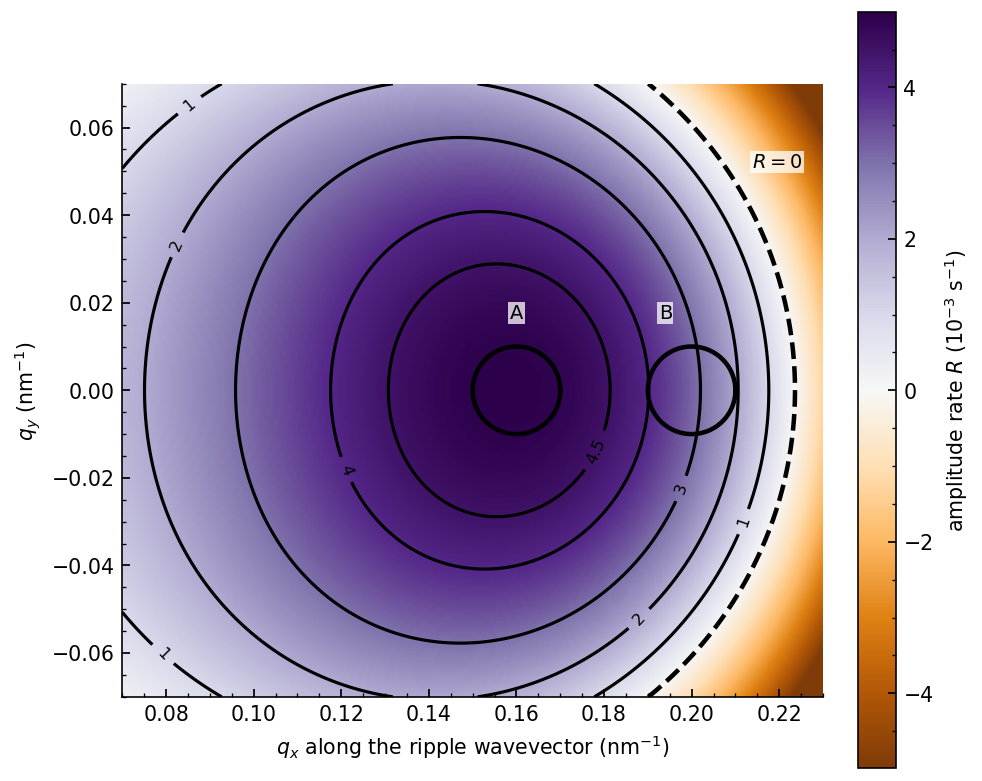

The map shows a linear model, with chosen parameters, of a surface being rippled by an ion beam. Each surface wave, with wavevector $(q_x, q_y)$, has an amplitude that grows as $e^{Rt}$. Circle B marks the resolution width of a detector, which adds up the power (squared amplitude) of the waves it receives.

Take the waves at B's leftmost and rightmost points. They start with equal power, and the random noise of ion arrival is neglected. After 500 s, roughly how many times more power does the left wave have than the right one?

(a) 2  
(b) 3  
(c) 7  
(d) 55

**Answer: (c)**

Each of the two points lies almost exactly on a contour line. Follow these lines to their labels: the rates differ by $\Delta R \approx 2\times10^{-3}\ \mathrm{s^{-1}}$. Power is amplitude squared, so the ratio grows as

$$e^{2\,\Delta R\,t} = e^{2(0.002)(500)} = e^{2} \approx 7.$$

**Why the others fail**

- **(a)** is the ratio of the two rates. Rates sit in the exponent, so the ratio of powers depends on their difference and keeps growing with time.
- **(b)** is $e^{1}\approx 2.7$, the ratio of the amplitudes. The detector adds powers, which doubles the exponent.
- **(d)** is the left wave's power compared with its own starting value. The right wave has grown too, and that growth must be divided out.

The result matters for measurement: the fast side of B gradually dominates the sum, so the total power grows at an increasing rate although every single wave has a constant one. Circle A, equally wide, lies wholly between the 4.5 contour and the peak value of 5. There the same 500 s can separate two waves by a factor of at most $e^{0.5}\approx 1.6$.